Yes, you can get the activation voltage $V_a$ of the domain walls from these curves, even though no axis shows it. The runs are simulated: one ferroelectric film, without leakage, switches by growing disc domains whose wall speed follows Merz's law, $\propto e^{-V_a/V}$. Only the series resistor $R$ changes. Use the black dots.

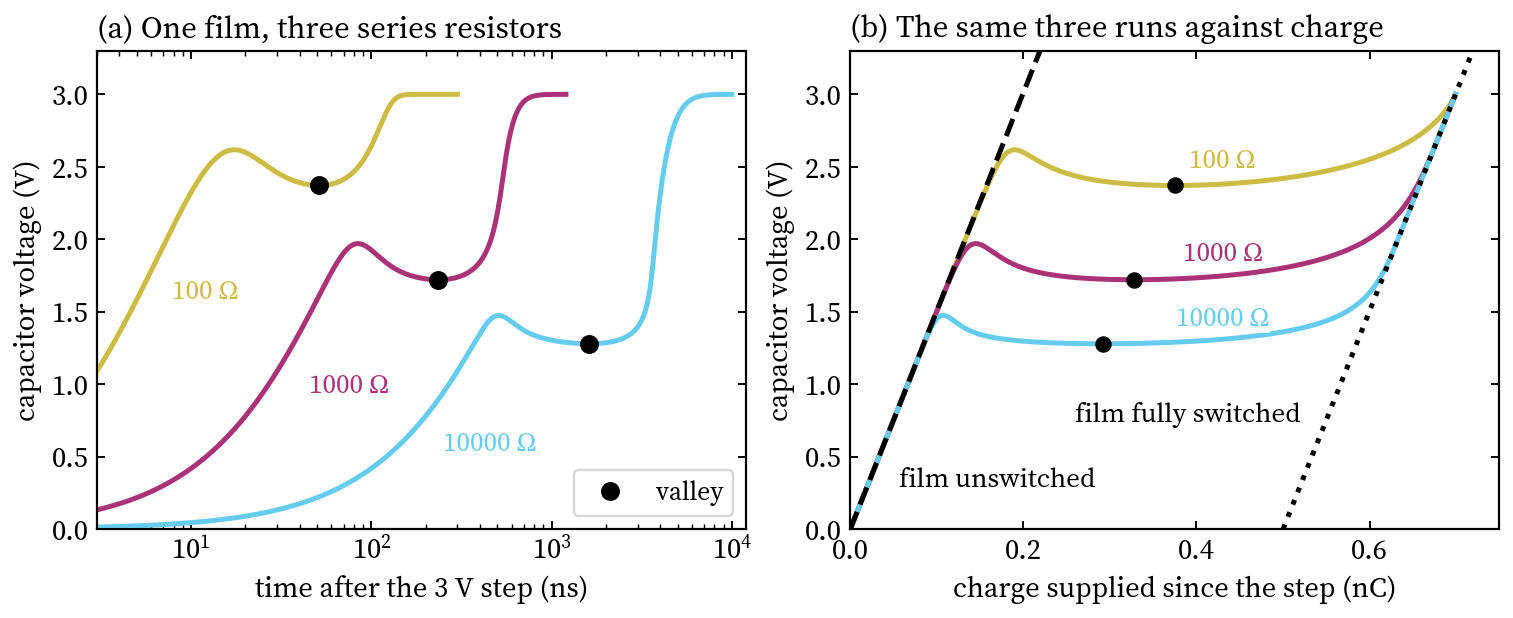

At a valley, the capacitor voltage $V$ is momentarily constant, so the dielectric takes no charging current. Everything the resistor delivers goes into switching:

$$I_{\text{sw}} = \frac{3\ \text{V} - V}{R}$$

To compare wall speeds, you also need similar domain patterns. Check this in panel (b): the horizontal distance from the dashed line to a dot is the charge already switched. It is nearly the same for all three dots. Moreover, disc growth at fixed voltage is close to its fastest there, so the small differences hardly affect the current. What remains is the Merz factor, and for any two valleys

$$V_a \approx \frac{\ln(I_1/I_2)}{1/V_2 - 1/V_1}$$

Take the outer two runs:

- **100 Ω:** $V_1 \approx 2.37$ V, so $I_1 \approx 6.3$ mA
- **10000 Ω:** $V_2 \approx 1.28$ V, so $I_2 \approx 0.172$ mA

$$V_a \approx \frac{\ln(6.3/0.172)}{1/1.28 - 1/2.37}\ \text{V} \approx \frac{3.60}{0.359}\ \text{V} \approx 10\ \text{V}$$

Reading the valleys to 0.02 V leaves an uncertainty of roughly half a volt.

Now read the magenta valley yourself and pair it with either neighbour. You should get the same $V_a$ within reading error. Here Merz's law was built in; with measured transients, that third point becomes a real test of it.

Don't use the peaks for this. The voltage is stationary there too, but the gap to the dashed line is thin: the discs are still small, and their total perimeter changes steeply with the switched charge. A current ratio between peaks would therefore mix wall speed with wall length.